Dear Colleague,

The Bragg amplitudes of an incommensurately modulated crystal are, apart from a phase factor, the Fourier coefficients of a density that is periodic in more than three dimensions. I shall prove this for any number $d$ of modulation wave vectors, so that $d=1$ gives you de Wolff's four-index structure factor and $d=2$ the five-index one for akermanite-type Ca$_2$CoSi$_2$O$_7$.

\section*{Premises and conventions}

The basic lattice $\Lambda$ has the basis $\mathbf a_1,\mathbf a_2,\mathbf a_3$, the cell volume $V$ and the lattice vectors $\mathbf L$. Its reciprocal lattice $\Lambda^*$ is defined without a factor $2\pi$, by $\mathbf a_i^*\cdot\mathbf a_{i'}=\delta_{ii'}$, and has the vectors $\mathbf H=h\mathbf a_1^*+k\mathbf a_2^*+l\mathbf a_3^*$ with integers $h,k,l$. Every product $\mathbf H\cdot\mathbf L$ is therefore an integer. The modulation wave vectors are $\mathbf q_1,\dots,\mathbf q_d$. For a $d$-tuple of integers $m$ and a position $\mathbf r$ I abbreviate
\begin{equation}
\mathbf q_m=\sum_{\nu=1}^d m_\nu\mathbf q_\nu,\qquad
Q\mathbf r=(\mathbf q_1\cdot\mathbf r,\dots,\mathbf q_d\cdot\mathbf r),
\end{equation}
so that $m\cdot Q\mathbf r=\mathbf q_m\cdot\mathbf r$. I ask you to grant four premises.

(P1) The scattering is kinematic. A density $\rho(\mathbf r)$ scatters with the amplitude $\int\rho(\mathbf r)\exp(2\pi\mathrm i\,\mathbf S\cdot\mathbf r)\,d^3r$, and the intensity is proportional to the squared modulus of that amplitude. The scattering vector $\mathbf S$ has the length $2\sin\theta/\lambda$ for the scattering angle $2\theta$ and the wavelength $\lambda$. You may read $\rho$ as the electron density for X-rays, the electrostatic potential for electrons, or the nuclear scattering-length density for neutrons.

(P2) The atoms are rigid. Each of the finitely many atoms $j$ of the basic cell carries a density $\rho_j$, an integrable function or a point scatterer, which is the same in every cell. Its form factor is
\begin{equation}\label{eq:form}
f_j(\mathbf S)=\int\rho_j(\mathbf r)\,e^{2\pi\mathrm i\,\mathbf S\cdot\mathbf r}\,d^3r .
\end{equation}

(P3) Atom $j$ of cell $\mathbf L$ is displaced from its basic position $\mathbf L+\bar{\mathbf x}_j$ by $\mathbf u_j(y)$ and has the occupancy $p_j(y)$, where
\begin{equation}\label{eq:y}
y=t+Q(\mathbf L+\bar{\mathbf x}_j).
\end{equation}
The functions $\mathbf u_j$ and $p_j$ are continuous and have period 1 in each of the $d$ components of $y$. The $d$-tuple $t$ holds the initial phases of the waves and is constant throughout the crystal. Where occupancies are fractional, all amplitudes below are those of the mean density.

(P4) The modulation is incommensurate: $\mathbf q_m$ lies outside $\Lambda^*$ for every $m\neq0$. For $d=1$ this says that at least one of the components $q_i=\mathbf q\cdot\mathbf a_i$ is irrational.

By (P2) and (P3), the crystal with initial phases $t$ has the density
\begin{equation}\label{eq:rho}
\rho(\mathbf r,t)=\sum_{\mathbf L}\sum_j p_j(y)\,
\rho_j\bigl(\mathbf r-\mathbf L-\bar{\mathbf x}_j-\mathbf u_j(y)\bigr),
\end{equation}
with $y$ taken from \eqref{eq:y} in each term. The Fourier module is the set of vectors
\begin{equation}\label{eq:module}
\mathbf S=\mathbf H+\mathbf q_m .
\end{equation}
Premise (P4) makes their indexing unique. Indeed, $\mathbf H+\mathbf q_m=\mathbf H'+\mathbf q_{m'}$ puts $\mathbf q_{m-m'}$ in $\Lambda^*$, so that $m=m'$ and then $\mathbf H=\mathbf H'$. The $3+d$ generators $\mathbf a_i^*$ and $\mathbf q_\nu$ are thus independent over the integers, and the module has rank $3+d$.

\section*{Lifting the module to a lattice}

Superspace is the space of pairs $(\mathbf r,t)$, with $\mathbf r$ in physical space and $t$ in an internal space of $d$ dimensionless coordinates, whose unit vectors I call $e_\nu$. A reciprocal vector $(\mathbf S,s)$ is paired with $(\mathbf r,t)$ by the product $\mathbf S\cdot\mathbf r+s\cdot t$. I lift the generators of the module by giving each modulation wave vector its own internal direction:
\begin{equation}\label{eq:recip}
\mathsf b_i=(\mathbf a_i^*,0),\qquad \mathsf b_{3+\nu}=(\mathbf q_\nu,e_\nu).
\end{equation}
These vectors are linearly independent over the real numbers. In a vanishing combination the internal part forces the coefficients of the $\mathsf b_{3+\nu}$ to be zero, and the independence of the $\mathbf a_i^*$ then removes the rest. They therefore span a lattice, whose point with indices $(h,k,l,m)$ is $(\mathbf H+\mathbf q_m,m)=(\mathbf S,m)$. Dropping the internal component projects this lattice onto the module, and under (P4) the projection is one to one.

The direct basis $\mathsf a_1,\dots,\mathsf a_{3+d}$ is the dual of \eqref{eq:recip}: each vector has the product 1 with its own partner and 0 with the others. For $\mathsf a_i$ with $i\le3$, the products with $\mathsf b_1,\mathsf b_2,\mathsf b_3$ fix the physical part as $\mathbf a_i$. The product with $\mathsf b_{3+\nu}$ is then $\mathbf q_\nu\cdot\mathbf a_i$ plus the $\nu$th internal component, which must consequently equal $-\mathbf q_\nu\cdot\mathbf a_i$. For $\mathsf a_{3+\nu}$ the first three products make the physical part vanish, and the remaining ones fix the internal part as $e_\nu$. Hence
\begin{equation}\label{eq:direct}
\mathsf a_i=(\mathbf a_i,-Q\mathbf a_i),\qquad \mathsf a_{3+\nu}=(\mathbf 0,e_\nu),
\end{equation}
which for $d=1$ reads $(\mathbf a_i,-q_i)$ and $(\mathbf 0,1)$. The matrix of this basis is block triangular with a unit internal block, so the superspace cell has the volume $V$.

A point with the fractional coordinates $x_1,\dots,x_{3+d}$ in the basis \eqref{eq:direct} has the physical and internal components
\begin{equation}\label{eq:coord}
\mathbf r=\sum_{i=1}^3x_i\mathbf a_i,\qquad t_\nu=x_{3+\nu}-\mathbf q_\nu\cdot\mathbf r .
\end{equation}
In its product with a reciprocal lattice point the terms $\pm\mathbf q_m\cdot\mathbf r$ cancel, leaving
\begin{equation}\label{eq:pair}
\mathbf S\cdot\mathbf r+m\cdot t=hx_1+kx_2+lx_3+\sum_\nu m_\nu x_{3+\nu}.
\end{equation}

\section*{The crystal as a section}

Now read \eqref{eq:rho} as one function of the $3+d$ variables $(\mathbf r,t)$. A translation by $\mathsf a_{3+\nu}$ raises $y_\nu$ by 1 in every term and so changes nothing, by (P3). A translation by $\mathsf a_i$ replaces $\mathbf r$ by $\mathbf r+\mathbf a_i$ and $t$ by $t-Q\mathbf a_i$. The vector $\mathbf L$ then enters both $y$ and the argument of $\rho_j$ through the combination $\mathbf L-\mathbf a_i$, which runs over $\Lambda$ when $\mathbf L$ does. Renaming the summation variable restores the original sum, and therefore
\begin{equation}\label{eq:period}
\rho(\mathbf r,t+e_\nu)=\rho(\mathbf r,t),\qquad
\rho(\mathbf r+\mathbf a_i,t-Q\mathbf a_i)=\rho(\mathbf r,t).
\end{equation}
The density is periodic on the lattice \eqref{eq:direct}. Your crystal is the restriction of this periodic function to one value of $t$. By \eqref{eq:coord} it is the three-dimensional section $t_\nu=x_{3+\nu}-\mathbf q_\nu\cdot\mathbf r=\mathrm{const}$, or for a single wave
\begin{equation}
t=x_4-\mathbf q\cdot\mathbf r=\mathrm{const}.
\end{equation}

As $t$ varies, the centre of atom $j$ in the cell $\mathbf L=\mathbf 0$ sweeps out a $d$-dimensional atomic surface, a wavy line when $d=1$. Combining \eqref{eq:y} with \eqref{eq:coord} gives this surface with $y$ as its parameter:
\begin{equation}\label{eq:surface}
\mathbf r=\bar{\mathbf x}_j+\mathbf u_j(y),\qquad
x_{3+\nu}=y_\nu+\mathbf q_\nu\cdot\mathbf u_j(y).
\end{equation}
Thus $y_\nu$ is the superspace coordinate of the undisplaced atom, which I also write $\bar x_{3+\nu}$. It differs from the coordinate $x_{3+\nu}$ of the displaced atom by $\mathbf q_\nu\cdot\mathbf u_j$, because a displacement takes place at fixed $t$.

\section*{The Fourier coefficients}

I define the structure factor as the integral over one superspace cell,
\begin{equation}\label{eq:def}
F(\mathbf H,m)=\int_{\mathrm{cell}}\rho(\mathbf r,t)\,
e^{2\pi\mathrm i(\mathbf S\cdot\mathbf r+m\cdot t)}\,d^3r\,d^dt ,
\end{equation}
with $\mathbf S$ given by \eqref{eq:module}. The integrand is periodic by \eqref{eq:pair} and \eqref{eq:period}, so any cell will do. I let $\mathbf r$ range over the basic cell $C$ and $t$ over a unit cube, which may be shifted freely because the integrand has period 1 in each $t_\nu$.

Insert \eqref{eq:rho} and integrate term by term, as is allowed for integrable $\rho_j$ and bounded $p_j$. In the term $\mathbf L$ substitute $\mathbf r'=\mathbf r-\mathbf L$ and $t'=t+Q\mathbf L$. The argument of the modulation functions becomes $y=t'+Q\bar{\mathbf x}_j$, free of $\mathbf L$, and the phase becomes
\begin{equation}
\mathbf S\cdot\mathbf r+m\cdot t
=\mathbf S\cdot\mathbf r'+m\cdot t'+(\mathbf S-\mathbf q_m)\cdot\mathbf L .
\end{equation}
The last term is the integer $\mathbf H\cdot\mathbf L$ and drops out of the exponential. All the terms now have the same integrand, and their domains $C-\mathbf L$ fill physical space without overlap. The lattice sum therefore turns into an integral over all $\mathbf r'$:
\begin{equation}
F=\sum_j\int_{[0,1]^d}d^dt'\,p_j(y)\,e^{2\pi\mathrm i\,m\cdot t'}
\int d^3r'\,\rho_j\bigl(\mathbf r'-\bar{\mathbf x}_j-\mathbf u_j(y)\bigr)\,
e^{2\pi\mathrm i\,\mathbf S\cdot\mathbf r'} .
\end{equation}
By \eqref{eq:form}, the inner integral equals $f_j(\mathbf S)\exp[2\pi\mathrm i\,\mathbf S\cdot(\bar{\mathbf x}_j+\mathbf u_j(y))]$. In the outer integral I change to the variable $y$ and shift the cube back to $[0,1]^d$. Since $m\cdot t'=m\cdot y-\mathbf q_m\cdot\bar{\mathbf x}_j$, the basic position is left multiplied by $\mathbf S-\mathbf q_m=\mathbf H$. The result is
\begin{equation}\label{eq:F}
F(\mathbf H,m)=\sum_jf_j(\mathbf S)\int_{[0,1]^d}d^dy\;p_j(y)\,
e^{2\pi\mathrm i[\mathbf H\cdot\bar{\mathbf x}_j+m\cdot y+\mathbf S\cdot\mathbf u_j(y)]} .
\end{equation}
For $d=1$ this is de Wolff's structure factor,
\begin{equation}\label{eq:dewolff}
F(hklm)=\sum_jf_j(\mathbf S)\int_0^1d\bar x_4\;p_j(\bar x_4)\,
e^{2\pi\mathrm i[\mathbf H\cdot\bar{\mathbf x}_j+m\bar x_4+\mathbf S\cdot\mathbf u_j(\bar x_4)]} .
\end{equation}
When you evaluate it, the integration variable is $\bar x_4$, the coordinate of the undisplaced atom. The exponent is the phase \eqref{eq:pair} taken on the atomic surface \eqref{eq:surface}:
\begin{equation}
\mathbf H\cdot(\bar{\mathbf x}_j+\mathbf u_j)+m\cdot(y+Q\mathbf u_j)
=\mathbf H\cdot\bar{\mathbf x}_j+m\cdot y+\mathbf S\cdot\mathbf u_j .
\end{equation}
This is why the basic position appears with $\mathbf H$ and the displacement with the full vector $\mathbf S$. Premise (P4) has not entered the derivation of \eqref{eq:F}.

\section*{What the three-dimensional crystal scatters}

Your specimen is a single section, whereas \eqref{eq:def} integrates over all sections, so the connection between them needs a proof. Take the atoms belonging to a finite block $\Omega$ of $|\Omega|$ cells. By (P1) to (P3), their amplitude per cell at an arbitrary scattering vector $\mathbf S$ is
\begin{equation}\label{eq:A}
A_\Omega(\mathbf S,t)=\frac1{|\Omega|}\sum_{\mathbf L\in\Omega}\sum_j
f_j(\mathbf S)\,g_j(y)\,e^{2\pi\mathrm i\,\mathbf S\cdot(\mathbf L+\bar{\mathbf x}_j)},
\qquad g_j(y)=p_j(y)\,e^{2\pi\mathrm i\,\mathbf S\cdot\mathbf u_j(y)},
\end{equation}
with $y$ from \eqref{eq:y}. Let $\beta_i$ be the fraction of the vectors $\mathbf L$ in $\Omega$ for which $\mathbf L+\mathbf a_i$ lies outside $\Omega$. By the limit of a large crystal I mean a sequence of blocks along which all three $\beta_i$ tend to zero. Growing parallelepipeds of fixed shape meet this condition, since their surface grows more slowly than their volume.

The first step is to find the limit of the lattice mean
\begin{equation}
D_\Omega(\mathbf K)=\frac1{|\Omega|}\sum_{\mathbf L\in\Omega}e^{2\pi\mathrm i\,\mathbf K\cdot\mathbf L}.
\end{equation}
If $\mathbf K$ belongs to $\Lambda^*$, every term is 1 and $D_\Omega=1$. Otherwise $\exp(2\pi\mathrm i\,\mathbf K\cdot\mathbf a_i)\neq1$ for some $i$. Multiplying the sum by this factor shifts the block by $\mathbf a_i$, which adds $\beta_i|\Omega|$ terms of unit modulus and removes as many. Subtracting the shifted sum from the original one gives
\begin{equation}\label{eq:lemma}
|D_\Omega(\mathbf K)|\le\frac{2\beta_i}{|1-e^{2\pi\mathrm i\,\mathbf K\cdot\mathbf a_i}|}
\longrightarrow0\qquad(\mathbf K\notin\Lambda^*).
\end{equation}

The second step is to expand the periodic function $g_j$, whose Fourier coefficients I define by
\begin{equation}\label{eq:c}
c_j(m)=\int_{[0,1]^d}g_j(y)\,e^{2\pi\mathrm i\,m\cdot y}\,d^dy .
\end{equation}
Suppose for the moment that each $g_j$ is a trigonometric polynomial, that is, a finite sum $\sum_mc_j(m)\exp(-2\pi\mathrm i\,m\cdot y)$. Inserting it in \eqref{eq:A} and using $m\cdot y=m\cdot t+\mathbf q_m\cdot(\mathbf L+\bar{\mathbf x}_j)$ yields
\begin{equation}\label{eq:expand}
A_\Omega=\sum_m e^{-2\pi\mathrm i\,m\cdot t}\,D_\Omega(\mathbf S-\mathbf q_m)
\sum_jf_j(\mathbf S)\,c_j(m)\,e^{2\pi\mathrm i(\mathbf S-\mathbf q_m)\cdot\bar{\mathbf x}_j}.
\end{equation}
By \eqref{eq:lemma}, a term vanishes in the limit unless $\mathbf S-\mathbf q_m$ is some vector $\mathbf H$ of $\Lambda^*$. If $\mathbf S$ lies outside the module, no term survives. If it lies in the module, (P4) leaves a single $m$, and by \eqref{eq:c} the sum over $j$ in that term is the expression \eqref{eq:F}.

The third step removes the restriction to polynomials. By the Weierstrass approximation theorem, for every $\varepsilon>0$ the continuous periodic function $g_j$ differs from some trigonometric polynomial by less than $\varepsilon$ everywhere. Replacing $g_j$ by that polynomial changes the mean \eqref{eq:A} by at most $\varepsilon\sum_j|f_j|$, whatever the block and whatever $t$. It changes each $c_j(m)$ by at most $\varepsilon$, and hence the proposed limit by at most $\varepsilon\sum_j|f_j|$ as well. As $\varepsilon$ is arbitrary, the limit holds for $g_j$ itself:
\begin{equation}\label{eq:limit}
A_\Omega(\mathbf S,t)\longrightarrow
\begin{cases}
e^{-2\pi\mathrm i\,m\cdot t}\,F(\mathbf H,m), & \mathbf S=\mathbf H+\mathbf q_m,\\
0, & \mathbf S\text{ outside the module}.
\end{cases}
\end{equation}

Under (P1) to (P4), then, the Bragg peaks of a large crystal lie on the module, with main reflections at $m=0$ and satellites at $m\neq0$. Their intensities are proportional to $|F(\mathbf H,m)|^2$ and independent of $t$, so you cannot determine $t$ from them. Moving the section by $\Delta t$ changes the phase of a reflection by $-2\pi m\cdot\Delta t$ and leaves its modulus unchanged.

To see what (P4) contributes, drop it and assume instead that $\sum_m|c_j(m)|$ is finite. The Fourier series of $g_j$ then converges uniformly, and since $|D_\Omega|\le1$ the limit of \eqref{eq:expand} may be taken term by term. Every set of indices that describes the given $\mathbf S$ now survives:
\begin{equation}\label{eq:comm}
A_\Omega(\mathbf S,t)\longrightarrow
\sum_{\mathbf H+\mathbf q_m=\mathbf S}e^{-2\pi\mathrm i\,m\cdot t}\,F(\mathbf H,m).
\end{equation}
Terms with different $m$ change their relative phase with $t$, so the intensities of a commensurate crystal can depend on the section.

\section*{Harmonic displacements}

Take full occupancy, $p_j=1$, and one sine wave for each wave vector,
\begin{equation}
\mathbf u_j(y)=\sum_\nu\mathbf U_{j\nu}\sin(2\pi y_\nu-\varphi_{j\nu}),
\end{equation}
with real amplitudes $\mathbf U_{j\nu}$ and phases $\varphi_{j\nu}$. The integral in \eqref{eq:F} then splits into $d$ single integrals. In each of them I use the Jacobi--Anger expansion $e^{\mathrm iz\sin\psi}=\sum_nJ_n(z)e^{\mathrm in\psi}$, where $J_n$ is the Bessel function of the first kind, with $\psi=2\pi y_\nu-\varphi_{j\nu}$. Integration over one period selects the term $n=-m_\nu$, so that
\begin{equation}\label{eq:bessel}
F(\mathbf H,m)=\sum_jf_j(\mathbf S)\,e^{2\pi\mathrm i\,\mathbf H\cdot\bar{\mathbf x}_j}
\prod_\nu J_{-m_\nu}(2\pi\,\mathbf S\cdot\mathbf U_{j\nu})\,e^{\mathrm im_\nu\varphi_{j\nu}} .
\end{equation}
The bound $|J_n(z)|\le|z/2|^{|n|}/|n|!$ for real $z$ makes the coefficients $c_j(m)$ absolutely summable, so \eqref{eq:comm} applies to these waves when they are commensurate.

\section*{A numerical illustration in (3+2) dimensions}

Write $\mathbf a,\mathbf b,\mathbf c$ for the basic vectors, and take the wave vectors of your akermanite-type Ca$_2$CoSi$_2$O$_7$ as
\begin{equation}
\mathbf q_1=\alpha(\mathbf a^*+\mathbf b^*),\qquad
\mathbf q_2=\alpha(-\mathbf a^*+\mathbf b^*),
\end{equation}
with $\alpha$ near 0.29. Then $\mathbf q_m=\alpha(m_1-m_2)\mathbf a^*+\alpha(m_1+m_2)\mathbf b^*$. For irrational $\alpha$, membership of $\Lambda^*$ requires $m_1-m_2=m_1+m_2=0$, that is, $m=0$. Premise (P4) therefore holds and the module has rank 5, although both wave vectors contain the same number $\alpha$. I assume the irrational value $\alpha=1-1/\sqrt2$, which is 0.2929 to four figures. The direct basis \eqref{eq:direct} is
\begin{equation}
(\mathbf a;-\alpha,\alpha),\quad(\mathbf b;-\alpha,-\alpha),\quad
(\mathbf c;0,0),\quad(\mathbf 0;1,0),\quad(\mathbf 0;0,1),
\end{equation}
and the crystal is the section on which $t_1=x_4-\alpha(x_1+x_2)$ and $t_2=x_5-\alpha(x_2-x_1)$ are constant.

All the remaining parameters are assumed, so the numbers below belong to a model and are not properties of the compound. The model has a tetragonal cell with $a=8$~\AA{} and leaves out silicon and oxygen. It has two Co sites, at $(0,0,0)$ and $(\frac12,\frac12,0)$, and four Ca sites, at $\pm(v,w,\frac12)$ and $\pm(w,-v,\frac12)$, with $v=0.35$ and $w=\frac12-v$. The sites are fully occupied by point scatterers with $f_{\mathrm{Co}}=27$ and $f_{\mathrm{Ca}}=20$ electrons. Both waves are longitudinal, $\mathbf U_{j\nu}=U_j\,\mathbf q_\nu/|\mathbf q_\nu|$, with $\varphi_{j\nu}=0$, $U_{\mathrm{Co}}=0.1$~\AA{} and $U_{\mathrm{Ca}}=0.2$~\AA.

In the layer $l=0$ the scattering vector has the Cartesian components $[h+\alpha(m_1-m_2)]/a$ and $[k+\alpha(m_1+m_2)]/a$. Its projections on the two polarisation directions $(1,1,0)/\sqrt2$ and $(-1,1,0)/\sqrt2$ are $\sqrt2\,\sigma_1/a$ and $\sqrt2\,\sigma_2/a$, where
\begin{equation}
\sigma_1=\frac{h+k}2+\alpha m_1,\qquad\sigma_2=\frac{k-h}2+\alpha m_2 .
\end{equation}
Collecting the sites of each element $X$ in \eqref{eq:bessel} gives
\begin{equation}\label{eq:model}
F(h,k,0,m_1,m_2)=\sum_{X=\mathrm{Co},\mathrm{Ca}}f_XG_X\,J_{-m_1}(z_{X1})\,J_{-m_2}(z_{X2}),
\qquad z_{X\nu}=2\pi\sqrt2\,\sigma_\nu\frac{U_X}a ,
\end{equation}
where the sums of $\exp(2\pi\mathrm i\,\mathbf H\cdot\bar{\mathbf x}_j)$ over those sites are
\begin{equation}
G_{\mathrm{Co}}=1+(-1)^{h+k},\qquad
G_{\mathrm{Ca}}=2\cos2\pi(hv+kw)+2\cos2\pi(hw-kv).
\end{equation}
For $h=3$, $k=1$ these are $G_{\mathrm{Co}}=2$ and $G_{\mathrm{Ca}}=2.236$. The main reflection, whose structure factor I call $F_0$, and six of its satellites then have the following real structure factors and relative intensities.

\begin{center}
\begin{tabular}{rrrr}
\hline
$m_1$ & $m_2$ & $F$ (electrons) & $|F/F_0|^2$ (percent)\\
\hline
$0$ & $0$ & $95.19$ & $100$\\
$1$ & $0$ & $-17.69$ & $3.453$\\
$-1$ & $0$ & $13.31$ & $1.954$\\
$0$ & $1$ & $5.42$ & $0.325$\\
$0$ & $-1$ & $-9.87$ & $1.074$\\
$1$ & $1$ & $-1.13$ & $0.014$\\
$2$ & $0$ & $2.32$ & $0.060$\\
\hline
\end{tabular}
\end{center}

The satellites $m=(1,0)$ and $(-1,0)$ differ in intensity because the Bessel arguments contain the full scattering vector, through $\sigma_1$. The satellites $(1,1)$ and $(2,0)$ appear although the displacements contain no wave at $\mathbf q_1+\mathbf q_2$ or $2\mathbf q_1$. You therefore cannot infer such waves from the mere presence of these reflections.

To compare with a single section, I sum \eqref{eq:A} atom by atom for the reflection $(3,1,0,1,0)$. The block consists of the cells $\mathbf L=n_1(\mathbf a+\mathbf b)+n_2(\mathbf b-\mathbf a)+n_3\mathbf a$, with $0\le n_1,n_2<12$ and $n_3=0,1$, which makes 288 cells in a layer. The number of layers drops out, because neither $\mathbf S$ nor the wave vectors have a component along $\mathbf c^*$. The sections $t=(0,0)$ and $t=(\frac16,\frac14)$ give $|A_\Omega|=17.52$ and $17.52$ electrons, against the limit $|F|=17.69$. From the first section to the second the phase changes by $-1.058$ rad, against the limit $-\pi/3=-1.047$ rad. For this finite block both complex amplitudes lie within 3 percent of \eqref{eq:limit}.

Finally, keep the same atoms and displacement amplitudes but set $\alpha=\frac13$, which violates (P4). The terms of \eqref{eq:A} now repeat after three cells along $\mathbf a$ and along $\mathbf b$, so the limit is the mean over a $3\times3$ block. The same two sections give the moduli $16.89$ and $19.08$ electrons. The indices $(3,1,0,1,0)$ and $(4,2,0,-2,0)$ now describe one scattering vector, and \eqref{eq:model} assigns them the structure factors $-17.99$ and $1.10$ electrons. Their relative phase factor in \eqref{eq:comm} is $\exp(6\pi\mathrm i\,t_1)$, which is $+1$ on the first section and $-1$ on the second. These two terms alone give the moduli $16.89$ and $19.08$, and so account for the difference. The limiting intensity of this reflection thus changes between the two sections by a factor of 1.28 at $\alpha=\frac13$, whereas for irrational $\alpha$ it is the same on every section.

The commensurate crystal is compared with the incommensurate one in the plot, which shows the modulus of the amplitude at $(3,1,0,1,0)$ against $t_1$ for the same atoms and displacement amplitudes. At $\alpha=\frac13$ the two terms, neither of which depends on $t_2$, make it oscillate with period $\frac13$ between 16.89 and 19.08 electrons, while at $\alpha=1-1/\sqrt2$ the limit stays at 17.69 electrons. The points are the atom-by-atom sums on the sections $t=(0,0)$ and $(\frac16,\frac14)$, taken over the $3\times3$ block for $\alpha=\frac13$ and over the block of 288 cells for irrational $\alpha$.

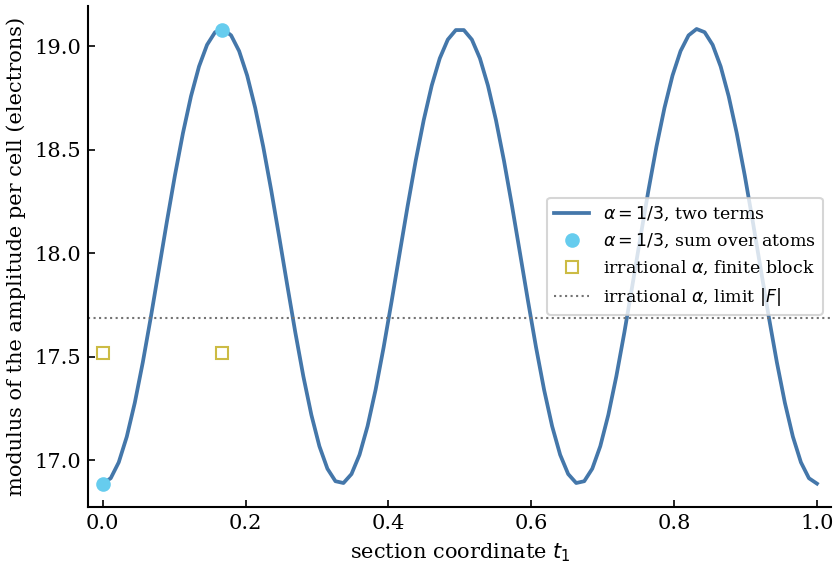

With best wishes